# Collision-independent resonance absorption at the critical density

## Statement

An electric field of angular frequency $\omega$ that points along the density gradient of a plasma is resonantly enhanced at the plane where the electron density equals the critical density

$$n_c=\frac{\varepsilon_0 m\omega^2}{e^2}. \tag{1}$$

Here $m$ is the electron mass, $e$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. Let this plane be $x=0$, and let the density rise through it with gradient length $a$, so that $n(x)=n_c(1+x/a)$. For an electron collision frequency $\nu\ll\omega$ and a time factor $\exp(j\omega t)$, the relative permittivity takes the linear form

$$\varepsilon(x)\simeq-\frac{x}{a}-j\,\frac{\nu}{\omega}. \tag{2}$$

**Theorem.** If the normal component of the electric displacement has the peak amplitude $D$ throughout such a layer, the time-averaged power absorbed per unit area tends, as $\nu/\omega\to0$ at fixed $D$, to

$$\boxed{S_0=\frac{\pi\,\omega\,a\,|D|^2}{2\varepsilon_0}} \tag{3}$$

This limit is finite and does not contain $\nu$. The theorem is proved in three forms.

**A. Linear slab.** A cold plasma that fills $|x|\le L$, with $L\le a$, absorbs the power per unit area

$$S=S_0\,\frac{2}{\pi}\arctan\frac{L}{\Delta},\qquad \Delta=\frac{a\nu}{\omega}. \tag{4}$$

The length $\Delta$ is the half-width of the resonance, and the relative deficit obeys

$$0<1-\frac{S}{S_0}<\frac{2\Delta}{\pi L}. \tag{5}$$

**B. Curved profile and varying displacement.** For a smooth monotonic density profile and a smoothly varying $D(x)$, the limit is again (3), with $D$ and $a=n_c/|dn/dx|$ taken at the critical plane.

**C. Electron pressure.** If the gradient of the oscillating electron pressure is added to the equation of motion, the field in the layer changes, but (3) reappears as a symmetric limit. For the linear profile formally continued over the whole $x$ axis, with negative density for $x<-a$, the net power delivered to the region $|x|\le X$ tends to $S_0$ as $X\to\infty$, at every electron temperature and every $\nu>0$.

## Premises and conventions

SI units are used, and $j^2=-1$. An oscillating quantity with complex amplitude $A$ has the instantaneous value $\mathrm{Re}[A\exp(j\omega t)]$. Amplitudes are therefore peak values, and the time average of the product of two quantities with amplitudes $A$ and $B$ is $\tfrac12\mathrm{Re}(AB^*)$, where the star denotes the complex conjugate.

Statement A rests on five premises.

1. **Profile.** The unperturbed electron density is steady and equals $n_c(1+x/a)$ in the slab $|x|\le L$. The condition $L\le a$ keeps it from becoming negative. Immobile ions neutralise it.
2. **Field.** The oscillating field is electrostatic, points along $x$ and depends on $x$ alone. There is no magnetic force.
3. **Linear response.** The electrons have no steady drift, and the equations are linearised in the amplitudes of the field $E$, the electron velocity $u$ and the density perturbation $n_1$.
4. **Cold electrons with friction.** The forces on an electron are the electric force $-eE$ and the friction $-m\nu u$. The momentum-transfer frequency $\nu$ is positive and uniform.
5. **Drive.** An external source fixes the total current density through the slab, which is the sum of the electron current and the vacuum displacement current. Different values of $\nu$ are compared at the same total current.

Statement B relaxes premises 1 and 2. Statement C relaxes premise 4 and formally extends the profile of premise 1 to all $x$. The abbreviations

$$\delta=\frac{\nu}{\omega},\qquad N=\frac{n}{n_c},\qquad \xi=N-1$$

are used throughout. For the linear profile $\xi=x/a$ and $\Delta=a\delta$.

## Proof of statement A

### Step 1. The permittivity

By premises 3 and 4, the electron equation of motion is

$$m(j\omega+\nu)\,u=-eE. \tag{6}$$

The electron current density is $J=-enu$. With $j\omega+\nu=j\omega(1-j\delta)$, and with $e^2n/m=\varepsilon_0\omega^2N$ from (1), it becomes

$$J=\frac{e^2n\,E}{m(j\omega+\nu)}=\frac{\varepsilon_0\,\omega N}{j(1-j\delta)}\,E .$$

The electron current is counted as a polarisation current. The displacement is accordingly defined by

$$D=\varepsilon_0E+\frac{J}{j\omega}, \tag{7}$$

so that $j\omega D$ is the total current density of premise 5. Inserting $J$ gives $D=\varepsilon_0\varepsilon E$ with

$$\varepsilon=1-\frac{N}{1-j\delta}=-\frac{\xi+j\delta}{1-j\delta}. \tag{8}$$

The linear form (2) is $-(\xi+j\delta)=(1-j\delta)\,\varepsilon$. It thus differs from (8) by a relative amount of modulus $\delta$ at every point, which establishes (2) for $\nu\ll\omega$. The proof continues with the full expression (8).

### Step 2. The displacement is uniform

Since the ions do not move, the oscillating charge density is $-en_1$. Gauss's law and the linearised continuity equation read

$$\varepsilon_0\frac{dE}{dx}=-en_1,\qquad j\omega n_1+\frac{d(nu)}{dx}=0. \tag{9}$$

The second equation gives $dJ/dx=j\omega e n_1$, and the first turns this into $dJ/dx=-j\omega\varepsilon_0\,dE/dx$. Differentiating (7) then yields

$$\frac{dD}{dx}=\varepsilon_0\frac{dE}{dx}+\frac{1}{j\omega}\frac{dJ}{dx}=0 .$$

Thus $D$ has one value across the slab, and by premise 5 this value is set by the source. The equation of motion was not used in this step. It is convenient to express the drive by the field

$$E_d=\frac{|D|}{\varepsilon_0},$$

which is the amplitude that the same total current would produce in vacuum.

### Step 3. The resonant field

From $E=D/(\varepsilon_0\varepsilon)$ and (8),

$$E=-\frac{D}{\varepsilon_0}\,\frac{1-j\delta}{\xi+j\delta},\qquad |E|^2=E_d^2\,\frac{1+\delta^2}{\xi^2+\delta^2}. \tag{10}$$

The squared amplitude is a Lorentzian in $x$. It peaks at the critical plane and falls to half its peak value at $\xi=\pm\delta$, that is, at $x=\pm\Delta$. The peak amplitude is

$$|E(0)|=E_d\,\frac{\sqrt{1+\delta^2}}{\delta}. \tag{11}$$

By (6), the amplitude of the electron excursion at the same plane is

$$\frac{|u(0)|}{\omega}=\frac{e\,|E(0)|}{m\omega^2\sqrt{1+\delta^2}}=\frac{eE_d}{m\omega\nu}. \tag{12}$$

### Step 4. The local power

The field delivers to the electrons the mean power per unit volume $p=\tfrac12\mathrm{Re}(JE^*)$. By (7), $J=j\omega(D-\varepsilon_0E)$. The term $-j\omega\varepsilon_0|E|^2$ in $JE^*$ is imaginary and drops out, which leaves

$$p=\frac{\omega}{2}\,\mathrm{Re}(jDE^*)=\frac{\omega}{2}\,\mathrm{Im}(D^*E). \tag{13}$$

This relation, like Step 2, is independent of the equation of motion. For the cold plasma $D^*E=|D|^2/(\varepsilon_0\varepsilon)$. Multiplying the numerator and denominator of $1/\varepsilon$ by $\xi-j\delta$ separates its real and imaginary parts:

$$\frac1\varepsilon=-\frac{(1-j\delta)(\xi-j\delta)}{\xi^2+\delta^2}=\frac{\delta^2-\xi+j\delta(1+\xi)}{\xi^2+\delta^2}. \tag{14}$$

Hence

$$p=\frac{\omega|D|^2}{2\varepsilon_0}\,\frac{\delta\,(1+\xi)}{\xi^2+\delta^2}. \tag{15}$$

This power equals the work done against friction. Indeed, (6) gives $|u|^2=e^2|E|^2/[m^2\omega^2(1+\delta^2)]$, so that

$$\tfrac12\,mn\nu|u|^2=\frac{\varepsilon_0\nu N\,|E|^2}{2(1+\delta^2)},$$

and inserting (10), $N=1+\xi$ and $\nu=\omega\delta$ reproduces (15).

### Step 5. Integration across the slab

With $dx=a\,d\xi$ and $b=L/a$, the power per unit area is

$$S=\int_{-L}^{L}p\,dx=\frac{\omega a|D|^2}{2\varepsilon_0}\int_{-b}^{b}\left[\frac{\delta}{\xi^2+\delta^2}+\frac{\delta\,\xi}{\xi^2+\delta^2}\right]d\xi .$$

The second term is odd in $\xi$ and integrates to zero. In the first term the substitution $\xi=\delta y$ removes $\delta$ from the integrand and moves it into the limits:

$$\int_{-b}^{b}\frac{\delta\,d\xi}{\xi^2+\delta^2}=\int_{-b/\delta}^{b/\delta}\frac{dy}{1+y^2}=2\arctan\frac{b}{\delta}. \tag{16}$$

Since $b/\delta=L/\Delta$,

$$S=\frac{\omega a|D|^2}{\varepsilon_0}\arctan\frac{L}{\Delta},$$

which is (4). The linear form (2) gives $\mathrm{Im}(1/\varepsilon)=\delta/(\xi^2+\delta^2)$, the first term of the bracket above. It therefore leads to the same $S$ as the full permittivity.

### Step 6. The limit of weak collisions

For $y>0$ one has $\arctan(1/y)=\pi/2-\arctan y$ and $0<\arctan y<y$. Setting $y=\Delta/L$ in (4) gives

$$1-\frac{S}{S_0}=\frac{2}{\pi}\arctan\frac{\Delta}{L},$$

and the two inequalities give (5). As $\nu/\omega\to0$ the width $\Delta$ tends to zero, and $S$ tends to $S_0$. The condition for $S$ to be close to $S_0$ is $\Delta\ll L$, or $\nu/\omega\ll L/a$. This proves statement A. ∎

## Consequences of statement A

**Cancellation of the collision frequency.** By (15), the power density at the critical plane is $p(0)=\omega|D|^2/(2\varepsilon_0\delta)$, which is proportional to $1/\nu$. The width $\Delta$ is proportional to $\nu$. Their product is constant:

$$S_0=\pi\,\Delta\;p(0).$$

**Localisation.** Equation (4) also gives the power absorbed in any part $|x|\le x_1$ of the slab, with $x_1$ in place of $L$. For $\Delta\le L$, the part $|x|\le\Delta$ absorbs $S_0/2$. For any fixed $x_1>0$ the absorbed power tends to $S_0$ as $\nu\to0$, while (15) tends to zero at every fixed $x\ne0$. In the limit the absorption is concentrated at the critical plane.

**Stored energy.** The mean kinetic energy density of the oscillation is $\tfrac14mn|u|^2$, which by Step 4 equals $p/(2\nu)$. The kinetic energy per unit area is therefore $S/(2\nu)$. At fixed drive, a layer with weaker friction holds more energy and loses a smaller fraction of it per unit time.

**Layer resistance.** The voltage across the slab is $V=\int E\,dx$. Its ratio to the total current density $j\omega D$ is the impedance times area, $Z$. In (14) the odd terms again integrate to zero, and (16) gives $\int dx/\varepsilon=2a(\delta+j)\arctan(L/\Delta)$. Consequently

$$Z=\frac{1}{j\omega\varepsilon_0}\int_{-L}^{L}\frac{dx}{\varepsilon}=\frac{2a}{\omega\varepsilon_0}\,(1-j\delta)\arctan\frac{L}{\Delta}.$$

For $\nu\to0$ this tends to the real value

$$R_0=\frac{\pi a}{\omega\varepsilon_0}, \tag{17}$$

and (3) can be written as $S_0=\tfrac12R_0\,|\omega D|^2$. The source sees the slab as a resistor whose value is fixed by the gradient length and the frequency.

## Proof of statement B

Let $N(x)$ be continuously differentiable, with a derivative that vanishes nowhere in the slab, and let $N(0)=1$ at an interior point. Then $\xi=N-1$ can replace $x$ as the coordinate. It runs over an interval $-b_1\le\xi\le b_2$ with positive $b_1$ and $b_2$.

Let the normal displacement be a prescribed function $D(x)$ with $D(0)\neq0$. This allows for fields that also vary along the layer, to which Step 2 does not apply. In that case $S$ denotes the power taken from the normal component of the field.

Equations (6), (8) and (15) relate quantities at a single point, so they remain valid. Changing the variable in $S=\int p\,dx$ gives

$$S=\frac{\omega}{2\varepsilon_0}\int_{-b_1}^{b_2}w(\xi)\,\frac{\delta\,d\xi}{\xi^2+\delta^2},\qquad w=\frac{N\,|D|^2}{|dN/dx|}.$$

At the critical plane $w(0)=a|D(0)|^2$, with $a=1/|dN/dx|$ evaluated there. The smoothness required in statement B is the condition

$$|w(\xi)-w(0)|\le K\,w(0)\,|\xi|,$$

with a constant $K$ that is independent of $\nu$. Dividing $S$ by $S_0=\pi\omega\,w(0)/(2\varepsilon_0)$ and writing $w$ as $w(0)+[w-w(0)]$ gives

$$\frac{S}{S_0}=\frac1\pi\int_{-b_1}^{b_2}\frac{\delta\,d\xi}{\xi^2+\delta^2}+\frac1\pi\int_{-b_1}^{b_2}\frac{w(\xi)-w(0)}{w(0)}\,\frac{\delta\,d\xi}{\xi^2+\delta^2}.$$

The first term equals $1-[\arctan(\delta/b_1)+\arctan(\delta/b_2)]/\pi$. It differs from unity by less than $(\delta/\pi)(1/b_1+1/b_2)$. In the second term the ratio containing $w$ is at most $K|\xi|$ in modulus, and on each side of the critical plane

$$\int_0^{b_i}\frac{\delta\,\xi\,d\xi}{\xi^2+\delta^2}=\frac{\delta}{2}\ln\!\left(1+\frac{b_i^2}{\delta^2}\right),\qquad i=1,2 .$$

Adding the two estimates gives

$$\left|\frac{S}{S_0}-1\right|\le\frac{\delta}{\pi}\sum_{i=1}^{2}\left[\frac{1}{b_i}+\frac K2\ln\!\left(1+\frac{b_i^2}{\delta^2}\right)\right]. \tag{18}$$

Both $\delta$ and $\delta\ln\delta$ tend to zero with $\delta$, so $S\to S_0$. This proves statement B. ∎

Inequality (18) specifies how nearly constant $D$ has to be: a variation described by $K$ changes the absorbed power by a relative amount of order $K\delta\ln(1/\delta)$ at most. For the exponential profile $N=\exp(x/a)$ with uniform $D$, the weight $w$ is constant and $K=0$.

## Proof of statement C

### The field equation

Return to the linear profile and to premises 2, 3 and 5. Let the electrons have a uniform temperature $T_e$ and an oscillating pressure $\gamma k_BT_en_1$, where $k_B$ is the Boltzmann constant and $\gamma$ the adiabatic index. The gradient of this pressure is the one force added to premise 4, so that

$$mn(j\omega+\nu)\,u=-enE-\gamma k_BT_e\frac{dn_1}{dx}.$$

Step 2 still holds, and $D$ is uniform. From (7), $nu=-j\omega(D-\varepsilon_0E)/e$, and from (9), $n_1=-(\varepsilon_0/e)\,dE/dx$. Inserting both and dividing by $\varepsilon_0m\omega^2/e$ gives

$$(1-j\delta)\left(\frac{D}{\varepsilon_0}-E\right)=-NE+\lambda^2\frac{d^2E}{dx^2},\qquad \lambda^2=\frac{\gamma k_BT_e}{m\omega^2}.$$

With $N=1+x/a$ this rearranges to

$$\lambda^2\frac{d^2E}{dx^2}-\left(\frac xa+j\delta\right)E=(1-j\delta)\,\frac{D}{\varepsilon_0}. \tag{19}$$

For $\lambda=0$ it reduces to (10). Statement C rests on a further premise: equation (19) is formally continued over the whole $x$ axis, including the region $x<-a$ where $N$ is negative, and its solution is required to be bounded.

Introduce the length $\ell$, the coordinate $s$, the damping parameter $g$ and the function $f$ by

$$\ell=(\lambda^2a)^{1/3},\qquad s=\frac x\ell,\qquad g=\frac\Delta\ell,\qquad E=(1-j\delta)\,\frac a\ell\,\frac{D}{\varepsilon_0}\,f(s). \tag{20}$$

Because $\lambda^2/\ell^2=\ell/a$, equation (19) becomes

$$f''-(s+jg)f=1. \tag{21}$$

### The bounded solution

Consider

$$f(s)=j\int_0^\infty\exp\phi\;dq,\qquad \phi=j(s+jg)q+\frac{jq^3}{3}. \tag{22}$$

The integrand has modulus $\exp(-gq)$. Hence $|f|\le1/g$, and the integral may be differentiated twice under the sign. Each derivative with respect to $s$ brings down a factor $jq$, so

$$f''-(s+jg)f=-j\int_0^\infty(q^2+s+jg)\exp\phi\;dq=-\int_0^\infty\frac{\partial\exp\phi}{\partial q}\,dq=1 .$$

Thus (22) is a bounded solution of (21).

The difference of two bounded solutions solves the homogeneous equation and is a combination of the Airy functions $\mathrm{Ai}(s+jg)$ and $\mathrm{Bi}(s+jg)$. For $s\to+\infty$, Bi grows without bound while Ai decays, so Bi cannot occur. For $s\to-\infty$, the modulus of $\mathrm{Ai}(s+jg)$ grows as $|s|^{-1/4}\exp(g|s|^{1/2})$, so Ai cannot occur either. The bounded solution is therefore unique.

### The absorbed power

Equation (13) and the scaling (20) give the net power delivered to the symmetric region $|x|\le X$, that is, $|s|\le M$ with $M=X/\ell$:

$$S_M=\frac{\omega a|D|^2}{2\varepsilon_0}\,\mathrm{Im}\left[(1-j\delta)\int_{-M}^{M}f\,ds\right].$$

The double integral obtained by inserting (22) converges absolutely, so the integration over $s$ may be done first:

$$\int_{-M}^{M}f\,ds=2j\int_0^\infty h(q)\,\frac{\sin Mq}{q}\,dq,\qquad h(q)=\exp\!\left(-gq+\frac{jq^3}{3}\right).$$

Dirichlet's integral theorem states that, for a continuously differentiable and absolutely integrable $h$, the integral on the right tends to $(\pi/2)\,h(0)$ as $M\to\infty$. The conditions are met for $g>0$, and $h(0)=1$. The integral of $f$ between the symmetric limits $\pm M$ therefore tends to $j\pi$. Since $\mathrm{Im}[(1-j\delta)\,j\pi]=\pi$, the power $S_M$ tends to $S_0$. The collision frequency and the temperature enter $h$ through $g$, and $h(0)$ does not depend on $g$. This proves statement C. ∎

### The field at the critical plane

At $s=0$ the path in (22) may be turned to the ray $q=r\exp(j\pi/6)$. The integrand is an entire function, and on an arc of radius $r$ between the two paths its modulus is at most $\exp[-gr\cos(\pi/6)]$, so the arc contributes nothing in the limit. On the ray $jq^3/3=-r^3/3$, and (20) gives

$$|E(0)|=E_d\sqrt{1+\delta^2}\;\frac a\ell\left|\int_0^\infty\exp\!\left[-\frac{(\sqrt3+j)\,g\,r}{2}-\frac{r^3}{3}\right]dr\right|. \tag{23}$$

In contrast to (11), this amplitude stays finite as $\nu\to0$.

## Numerical illustration

Consider a hydrogen microwave plasma driven at 2.45 GHz, with a gas pressure $p_g$ of 10 Pa and a gradient length of 3 mm. The model assumes a gas temperature $T_g$ of 300 K, an electron momentum-transfer rate coefficient $k_m$ of 1 × 10⁻¹³ m³/s and a drive $E_d$ of 100 V/m. The slab is assumed to have $L=a$, so that its density rises from zero to $2n_c$. Results that depend on these assumed values belong to the model and are not measured properties of hydrogen.

**Plasma parameters.** The angular frequency is 1.54 × 10¹⁰ s⁻¹, and (1) gives a critical density of 7.45 × 10¹⁶ m⁻³. The ideal-gas law gives a molecular density $n_g=p_g/(k_BT_g)$ of 2.41 × 10²¹ m⁻³. The collision frequency $\nu=k_mn_g$ is then 2.41 × 10⁸ s⁻¹, and $\delta$ is 0.0157.

**Cold resonance.** The half-width $\Delta$ is 0.0471 mm, and the peak field (11) is 6380 V/m. The electron excursion (12) is 0.00473 mm, which is 0.10 times the half-width.

**Absorbed power.** The displacement amplitude is 8.85 × 10⁻¹⁰ C/m², and the total current density $\omega|D|$ is 13.6 A/m². The layer resistance (17) is 0.0691 Ω m². The limit (3) is

$S_0$ = 6.42 W/m².

Equation (4) gives 6.36 W/m² for the slab, which is 1.0 % below the limit.

The table shows the cold slab with the collision frequency lowered and raised tenfold. In linear response its entries are independent of the strength of the drive.

| Collision frequency | $\delta$ | $\Delta$ (mm) | Peak field divided by $E_d$ | $S/S_0$ |
|---|---|---|---|---|
| $\nu/10$ | 0.00157 | 0.00471 | 638 | 0.999 |
| $\nu$ | 0.0157 | 0.0471 | 63.8 | 0.990 |
| $10\,\nu$ | 0.157 | 0.471 | 6.45 | 0.901 |

From the first row to the last, the peak field falls by a factor of 98.8, while the absorbed power falls by 9.8 %.

The absorbed power per unit area $S$ from (4) is plotted against $\delta$ for the slab with $L=a$ and for two thinner slabs, with the frequency held at 2.45 GHz, $a$ at 3 mm and $E_d$ at 100 V/m. For $\delta\ll L/a$ all three curves level off at the same $S_0$ of 6.42 W/m², which depends on neither the collision frequency nor the thickness. The power falls to $S_0/2$ at $\delta=L/a$, where the half-width $\Delta$ of the resonance reaches $L$.

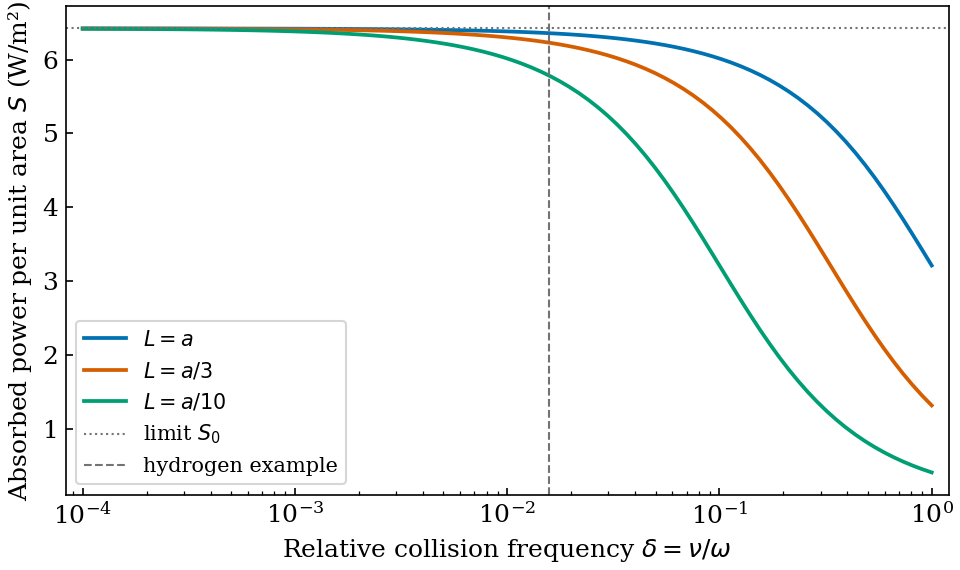

**Electron pressure.** Assume further an electron temperature $k_BT_e$ of 2 eV and an adiabatic index of 3. Then $\lambda$ is 0.0667 mm and $\ell$ is 0.237 mm. This length exceeds the collisional half-width, and $g$ is 0.198. Equation (23) gives a field of 1440 V/m at the critical plane, lower than the cold value by a factor of 4.4. This reduced field belongs to the formally continued profile of statement C, for which the net power delivered to the symmetric region $|x|\le X$ tends, as $X\to\infty$, to the same $S_0$ of 6.42 W/m².